Source-line bounce in a sparse page: what the silent strings add

The leak-free formula for source-line bounce counts the current of the conducting strings and sets the current of all other strings to zero. In a page where 1 % of the strings conduct, each conducting string is accompanied by 99 strings whose current has been dropped. This page derives what they add. For the model page defined below, whose electrical parameters are assumed, the first correction raises the source voltage and the apparent threshold shift by 4.16 % each.

1. Quantities and sign conventions

N strings are read at once. Their source ends meet at one node, which is connected to ground through a resistance R. The node voltage V_S is measured from ground and is positive when current flows from the bit lines to ground. A fraction f of the strings conducts:

M = f N conducting strings, K = (1 − f) N non-conducting strings.

All word-line and bit-line voltages are held fixed with respect to ground, and the currents are steady. The conducting strings are identical and follow a linear law over the range of V_S used here:

I = I₀ + g_m ΔV_G − g_s V_S.

I₀ is the current with the source at ground, ΔV_G is a change of the selected word-line voltage, and

g_m = ∂I/∂V_G, g_s = −∂I/∂V_S.

The minus sign makes g_s positive, because a rising source lowers the current.

The two conductances are different quantities. Suppose the string current depends only on voltage differences between its terminals. Raising the source by a small amount then has the same effect as lowering the selected gate, the pass gates and the bit line together by that amount. Hence

g_s = g_m + g_pass + g_BL,

where the last two terms are the derivatives with respect to the common pass-gate voltage and the bit-line voltage. When these are positive, g_s exceeds g_m.

The apparent threshold rise ΔV_T is defined by comparison with a quiet source. It is the threshold increase that, at V_S = 0, would lower the string current as much as the bounce does. A threshold increase ΔV_T acts like ΔV_G = −ΔV_T, so g_m ΔV_T = g_s V_S and

ΔV_T = (g_s/g_m) V_S.

2. The result with silent strings

The current through R is the sum of all string currents. If the K non-conducting strings carry nothing,

V_S/R = M (I₀ − g_s V_S).

Collecting the terms in V_S gives the leak-free bounce, called V₀ from here on:

V₀ = M R I₀/(1 + M R g_s).

The denominator expresses the feedback: the bounce lowers the currents that cause it. The apparent threshold rise is (g_s/g_m) V₀.

This rise differs from the word-line increase that would restore I₀ in every conducting string. With all currents back at I₀, the source sits at M R I₀, and the required increase is (g_s/g_m) M R I₀. That is larger than (g_s/g_m) V₀ by the factor 1 + M R g_s, since the restored current lifts the source further.

3. Where the assumption enters

The assumption enters in the current sum, before anything is solved. Let i_k(V_S) be the current of non-conducting string k, and let

L(V_S) = Σ i_k(V_S), summed over the K non-conducting strings.

The full balance at the source node is

V_S/R = M (I₀ − g_s V_S) + L(V_S).

The leak-free result follows from setting L = 0. What has to be small for this is the sum L compared with the sum M I₀. A small current in each separate string does not settle the matter, because K/M = (1 − f)/f grows without bound as the page becomes sparser.

4. The first correction

Keep L and move the linear terms to the left. With

Z = R/(1 + M R g_s)

the balance becomes

V_S = V₀ + Z L(V_S).

Z is the resistance of R in parallel with 1/(M g_s). It is what a small extra current sees when it enters the source node: part of it flows through R, and the rest is compensated by a reduction of the conducting strings' current.

Let L be positive, continuous and decreasing in V_S. The left side then rises with V_S while the right side falls. At V_S = V₀ the right side is larger. At V_S = V₀ + Z L(V₀) the left side is larger. There is therefore one solution, and it lies between these two values. Write it as V_S = V₀ + δ.

To first order in the strength of the leakage, L may be evaluated at the leak-free source voltage, because the change of L caused by δ is of second order. This gives

δ₁ = Z L(V₀) = R L(V₀)/(1 + M R g_s).

Dividing by V₀ = Z M I₀ removes Z:

ρ = δ₁/V₀ = L(V₀)/(M I₀).

The relative correction is the total leakage, taken at the bounced source voltage, divided by the total unperturbed current of the conducting strings. Neither R nor g_s appears explicitly; they enter through V₀ alone.

Since ΔV_T is proportional to V_S, the threshold shift acquires the same relative correction:

ΔV_T ≈ (g_s/g_m) V₀ (1 + ρ).

The same factor appears when the balance is used backwards. Someone who measures V_S and infers the string current from the leak-free formula obtains

V_S (1 + M R g_s)/(M R) = I₀ (1 + δ/V₀),

which overestimates I₀ by the fraction ρ to first order.

5. A leakage law for the non-conducting strings

To evaluate L, let u be the margin by which the threshold of a non-conducting string lies above the selected word-line voltage, with the source at ground. The model takes an exponential subthreshold current that depends on the gate-to-source voltage of the selected cell alone:

i(u, V_S) = I_t exp(−(u + V_S)/φ), φ = S/ln 10.

I_t is the current extrapolated to zero margin, and S is the gate voltage that changes the current by a factor of 10. A positive V_S adds to the margin, so the bounce suppresses the leakage.

The model spreads the margins of the non-conducting strings uniformly from u₁ to u₁ + w and replaces the sum over strings by K times the mean. The mean of exp(−u/φ) over this interval is

m = (1/w) ∫ exp(−u/φ) du = (φ/w) [exp(−u₁/φ) − exp(−(u₁ + w)/φ)].

Hence

L(V_S) = K I_t m exp(−V_S/φ)

and the relative correction becomes

ρ = [(1 − f)/f] (I_t/I₀) m exp(−V₀/φ).

The four factors have separate meanings: how many silent strings there are per conducting string, how the two current scales compare, how far the thresholds lie from the read level, and how much the bounce itself closes the leaking strings.

The mean must be taken over the currents. Inserting the mean margin u₁ + w/2 into the exponential gives a different quantity. Because the exponential is convex, that shortcut underestimates the leakage.

6. What remains after the first correction

For this leakage law the balance can be solved in closed form. Since L(V₀ + δ) = L(V₀) exp(−δ/φ),

δ = δ₁ exp(−δ/φ).

Multiplying by exp(δ/φ)/φ gives (δ/φ) exp(δ/φ) = δ₁/φ, so

δ = φ W(δ₁/φ),

where W is the principal branch of the Lambert function, defined by W(x) exp(W(x)) = x.

A bound follows without the special function. From exp(−δ/φ) ≥ 1 − δ/φ and δ ≤ δ₁,

δ₁ (1 − δ₁/φ) ≤ δ ≤ δ₁.

The first correction is thus an upper bound, and its relative excess, measured against δ₁, is at most δ₁/φ. The next term of the expansion is −δ₁²/φ. It is negative because the additional bounce reduces the leakage that produced it.

7. Size in the sparse page

The model page has N = 128000 strings, of which f = 1 % conduct. This gives M = 1280 and K = 126720. The remaining parameters are assumed:

- shared source resistance R = 20 Ω
- unperturbed string current I₀ = 100 nA
- source conductance g_s = 300 nA/V
- selected-gate transconductance g_m = 200 nA/V
- zero-margin current I_t = 10 nA
- subthreshold swing S = 250 mV per decade
- smallest margin u₁ = 200 mV
- width of the margin distribution w = 4 V

Leak-free values. The feedback term is M R g_s = 0.00768. The bounce is V₀ = 2.54 mV, and the apparent threshold rise is 3.81 mV.

Leakage. The exponential scale is φ = 109 mV, and the averaging factor is m = 0.00430. With the source at ground, the mean leakage per non-conducting string is I_t m = 0.0430 nA. The bounce multiplies it by exp(−V₀/φ) = 0.977. Summed over the K strings, the leakage is L(V₀) = 5330 nA, compared with M I₀ = 1.28 × 10⁵ nA from the conducting strings.

Correction. The source rises by a further δ₁ = 0.106 mV, so ρ = 4.16 %. The apparent threshold rise grows by 0.159 mV, to 3.97 mV.

Remainder. The bound of section 6 limits the relative excess of δ₁ to δ₁/φ = 0.0973 %. For this model page, the first correction therefore captures the leakage effect to that accuracy.

The current comes from a minority of the silent strings. Those with margins between u₁ and u₁ + S number 7920 and supply 90 % of the leakage. A string at the mean margin would carry 1.58 × 10⁻⁸ nA, far below the mean leakage of 0.0430 nA. An estimate based on a typical string would miss the correction altogether.

8. Dependence on the conducting fraction

Now vary f and keep the margin distribution of the non-conducting strings fixed. The absolute correction is

δ₁ = (1 − f) N R I_t m exp(−V₀/φ)/(1 + f N R g_s).

As f increases, 1 − f falls, V₀ rises and the denominator grows. All three changes reduce δ₁. The ratio ρ falls as well, because V₀ rises. For the model page:

- f = 0.1 %: V₀ = 0.256 mV, δ₁ = 0.110 mV, ρ = 42.9 %
- f = 1 %: V₀ = 2.54 mV, δ₁ = 0.106 mV, ρ = 4.16 %
- f = 10 %: V₀ = 23.8 mV, δ₁ = 0.0739 mV, ρ = 0.311 %
- f = 50 %: V₀ = 92.5 mV, δ₁ = 0.0170 mV, ρ = 0.0184 %

At f = 1 no silent strings are left and the correction vanishes. Toward f = 0 the leak-free bounce vanishes, while δ₁ approaches

B = N R I_t m = 0.110 mV.

The silent strings thus set a floor under the bounce. The leak-free formula misses this floor, however small the number of conducting strings becomes.

There is a simple condition for the correction to stay below the leak-free bounce. Since exp(−V₀/φ) is less than 1 for positive V₀, ρ is less than 1 whenever

f/(1 − f) ≥ I_t m/I₀.

For the assumed parameters this holds from f = 0.0430 % upward. The sparse page considered here lies above that value.

The plot below shows the leak-free bounce V₀, the correction δ₁ and their sum against f, with N = 128000 strings, R = 20 Ω and the other parameters of section 7 held fixed. Toward small f the leak-free bounce keeps falling, while the corrected source voltage levels off at the floor B = 0.110 mV. V₀ and δ₁ cross close to f = 0.0430 %, and toward large f the corrected voltage merges with V₀.

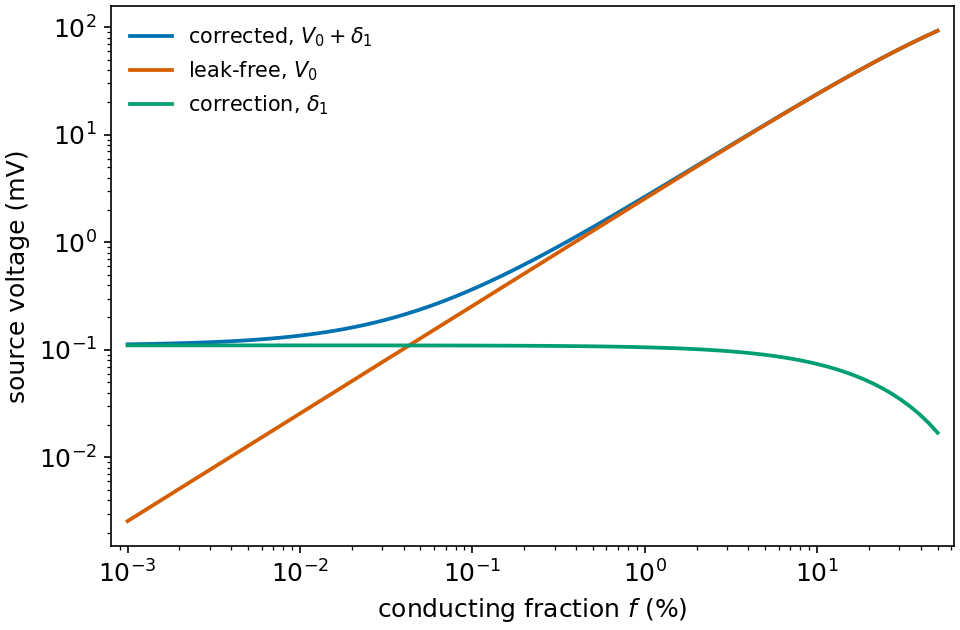

9. Obtaining the correction from a blank page

The floor also offers a way to find δ₁ without knowing I_t, u₁ and w separately. Take a page in which no string conducts and all N strings have the margin distribution used above. Its source voltage V_B satisfies

V_B = B exp(−V_B/φ), hence B = V_B exp(V_B/φ).

Inserting B into the expression for δ₁ gives

δ₁ = (1 − f) V_B exp((V_B − V₀)/φ)/(1 + M R g_s).

One source voltage from the blank page, together with φ and the leak-free quantities, therefore fixes the correction for every f under the same premises. In the model V_B is 0.110 mV, and the formula returns δ₁ = 0.106 mV for the sparse page, in agreement with section 7.

10. Sensitivity to the threshold margin

Let all non-conducting thresholds drop by the same amount D, while the conducting strings, the word-line voltage and the width w stay fixed. Every leakage current is then multiplied by exp(D/φ) = 10^(D/S). V₀ does not change, so ρ grows by the same factor. The drop that brings it to a chosen value ρ* is

D = S log₁₀(ρ*/ρ).

For ρ* = 10 %, the model gives D = 95.2 mV. This is less than the smallest margin u₁, so all the affected strings still have thresholds above the read level. They remain non-conducting by the margin criterion, yet their summed current now supplies the chosen fraction of the leak-free bounce.

11. Summary for use

Start from V₀ = M R I₀/(1 + M R g_s). Compute the leakage of all non-conducting strings at the source voltage V₀, averaging currents and not margins. Divide by M I₀ to get ρ. Then multiply both V₀ and (g_s/g_m) V₀ by 1 + ρ.

The premises are fixed gate and bit-line voltages, one shared resistance, steady currents, identical conducting strings with a linear law, and a leakage that decreases with V_S. The numerical values also rest on the exponential leakage law, the uniform margin distribution and the assumed parameters of section 7.